# Solution key: how a leaking vessel of sodium vapour responds to a change

## Question

A vessel of volume $V$ = 1000 cm³ holds unsaturated Na vapour (atomic mass 22.99 amu) at $T_0$ = 900 K and number density $n_0$ = 10¹⁸ m⁻³. At $t=0$ a thin hole of area $A$ = 1 mm² is opened to vacuum. The vessel is insulated: its walls exchange no energy with the gas.

For each change below, made alone, predict by reasoning and then by calculation how the density and temperature at $t$ = 5 s respond.

- **(a)** The walls hold the gas at $T_0$.
- **(b)** The hole area is doubled.
- **(c)** The initial temperature is raised to 1200 K at the same $n_0$.
- **(d)** The initial density is doubled at the same $T_0$.
- **(e)** The atoms are replaced by model particles of the same mass with heat capacity $c_v=5k/2$.

**Premises.** The vapour is an ideal gas of single atoms with translational energy only, and it stays unsaturated. Its density is uniform and its velocities stay Maxwellian. Nothing returns through the hole, and $A\ll\lambda^2$, where $\lambda$ is the mean free path. Here $k$ is Boltzmann's constant and $c_v$ is the constant heat capacity per particle at constant volume.

## The result to be used

The flux onto the hole is $n\bar v/4$ with $\bar v=\sqrt{8kT/\pi m}$, so

$$\frac{dn}{dt}=-\frac{\bar v}{4}\,\frac{A}{V}\,n .$$

At fixed temperature this gives $n=n_0e^{-t/\tau_0}$, with $\tau_0=(4/\bar v_0)(V/A)$ and $\bar v_0=\bar v(T_0)$.

Fast particles reach the hole more often. The speed distribution of the escaping particles therefore carries an extra factor $v$, and their mean translational energy is

$$\frac{\int_0^\infty \tfrac12mv^2\,v^3e^{-mv^2/2kT}\,dv}{\int_0^\infty v^3e^{-mv^2/2kT}\,dv}=2kT .$$

This exceeds the mean $3kT/2$ in the gas by $kT/2$. Internal energy that is independent of velocity leaves at its average value and does not alter the excess. With $N=nV$, the energy balance of the insulated gas is

$$d(Nc_vT)=\left(c_vT+\tfrac12kT\right)dN
\quad\Rightarrow\quad \frac{dT}{T}=\beta\,\frac{dn}{n},\qquad \beta=\frac{k}{2c_v}.$$

Hence $T/T_0=(n/n_0)^\beta$. Since $\bar v\propto\sqrt T$, the density obeys $dy/ds=-y^{1+\beta/2}$ with $y=n/n_0$ and $s=t/\tau_0$. Integration from $y=1$ gives

$$\frac{n}{n_0}=\left(1+\frac{\beta s}{2}\right)^{-2/\beta},\qquad
\frac{T}{T_0}=\left(1+\frac{\beta s}{2}\right)^{-2}.$$

For atoms $c_v=3k/2$ and $\beta=1/3$, so

$$n=n_0\left(1+\frac{t}{6\tau_0}\right)^{-6},\qquad T=T_0\left(1+\frac{t}{6\tau_0}\right)^{-2}.$$

## Reference case

The mean speed is $\bar v_0$ = 910 m/s and $\tau_0$ = 4.39 s, so $s$ = 1.14. At the stated time $n/n_0$ = 0.353 and $T$ = 636 K.

**Check of the premises.** With an assumed collision cross-section $\sigma$ = 1 nm², the same in all parts, $\lambda=1/(\sqrt2\,n\sigma)$ is initially 0.707 m. Then $A/\lambda^2$ = 2.0 × 10⁻⁶, and this ratio falls as the gas thins. During one time constant $(4/\bar v)(V/A)$ a particle travels $(4/\lambda)(V/A)$ mean free paths. The lowest value of this number in any insulated case, up to the stated time, is 410. The model thus provides many collisions to restore the Maxwellian distribution.

## (a) Walls hold the gas at $T_0$

**Reasoning.** The walls replace the excess energy that escapes. The atoms stay fast, so more of them leave and the density is lower than in the reference case. The pressure $p=nkT$ has two opposing factors: fewer atoms, but hotter ones. At small $s$ it falls as $1-s$ with thermostatted walls and as $1-\frac{4}{3}\,s$ with insulation, so the thermostatted pressure is at first the higher one.

**Calculation.** Now $n/n_0=e^{-s}$ = 0.320, which is 9.2 % below the reference value. The pressure ratio is

$$\frac{p_{\rm thermostat}}{p_{\rm insulated}}=e^{-s}\left(1+\frac s6\right)^8,\qquad
\frac{d}{ds}\ln\frac{p_{\rm thermostat}}{p_{\rm insulated}}=\frac{2-s}{6+s}.$$

It starts at 1 and grows until $s=2$. The present $s$ is smaller than 2, so the pressure is higher, by a factor of 1.29. Density and pressure respond with opposite signs.

## (b) Hole area doubled

**Reasoning.** The area enters through $\tau_0$ alone, which is halved. The relation $T\propto n^{1/3}$ does not contain $A$. At a fixed time the gas is thinner and colder; at a fixed density its temperature is unchanged.

**Calculation.** With $s$ doubled, $n/n_0$ falls from 0.353 to 0.145 and $T$ from 636 K to 473 K. The time to lose half the atoms,

$$t_{1/2}=6\tau_0\left(2^{1/6}-1\right),$$

drops from 3.23 s to 1.61 s. At that moment the temperature is $2^{-1/3}T_0$ = 714 K for both holes.

## (c) Initial temperature raised

**Reasoning.** Hotter atoms leave faster, so the density at the stated time is lower. The gas starts hotter but also cools faster. To see which effect wins, take the inverse square root of the temperature law:

$$\frac1{\sqrt T}=\frac1{\sqrt{T_0}}+\frac{t}{6\tau_0\sqrt{T_0}} .$$

Because $\tau_0\propto T_0^{-1/2}$, the last term does not depend on $T_0$. A higher $T_0$ therefore leaves a higher $T$, but the rise is less than proportional:

$$\frac{d\ln T}{d\ln T_0}=\frac{1}{1+s/6}.$$

**Calculation.** In the reference case this sensitivity is 0.841. For the full change, $\tau_0$ shortens to 3.80 s, $n/n_0$ becomes 0.305 and $T$ becomes 808 K. The initial temperature rose by a factor of 1.33, the temperature at the stated time by 1.27.

## (d) Initial density doubled

**Reasoning.** The loss rates of atoms and of energy both double, and so do the stocks of atoms and energy. The fraction remaining and the temperature do not respond.

**Calculation.** Neither $\tau_0$ nor $\beta$ contains $n_0$. Thus $n/n_0$ stays at 0.353 and $T$ at 636 K, while $n$ itself doubles from 3.53 × 10¹⁷ m⁻³ to 7.05 × 10¹⁷ m⁻³. The condition on the hole still holds: with $\lambda$ halved, $A/\lambda^2$ is initially 8.0 × 10⁻⁶.

## (e) Particles with $c_v=5k/2$

**Reasoning.** Let the added internal energy be independent of velocity and in equilibrium with the translation. Each escaping particle still removes an excess of $kT/2$, but a larger heat capacity supplies it. The gas cools less, stays faster and loses more particles. The response has the same signs as in (a), but is smaller.

**Calculation.** Now $\beta=1/5$, so

$$\frac n{n_0}=\left(1+\frac s{10}\right)^{-10},\qquad \frac T{T_0}=\left(1+\frac s{10}\right)^{-2}.$$

This gives $n/n_0$ = 0.340 and $T$ = 725 K. The density lies between the reference value and that of (a). In the limit $c_v\to\infty$, $\beta\to0$ and the density law becomes $e^{-s}$.

The temperature law $T/T_0=(1+\beta s/2)^{-2}$ is plotted for the insulated cases up to the stated time, with $V$ = 1000 cm³ throughout, $A$ = 1 mm² except in (b) and $T_0$ = 900 K except in (c); the horizontal line is case (a). Doubling the hole area speeds the cooling, while a larger $c_v$ slows it. The hotter start stays above the reference, but the gap between them narrows.

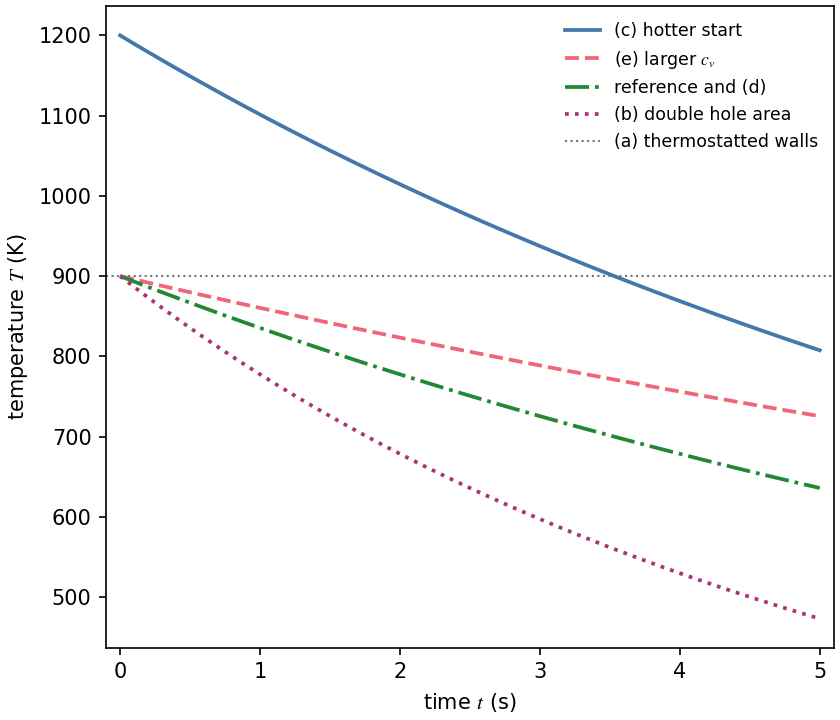

## Summary at the stated time

| Case | $n/n_0$ | $T$ (K) | Response of $n/n_0$ | Response of $T$ |
|---|---:|---:|:---:|:---:|
| Reference | 0.353 | 636 | – | – |
| (a) Thermostatted walls | 0.320 | 900 | down | up |
| (b) Double hole area | 0.145 | 473 | down | down |
| (c) Hotter start | 0.305 | 808 | down | up |
| (d) Double density | 0.353 | 636 | none | none |
| (e) Larger $c_v$ | 0.340 | 725 | down | up |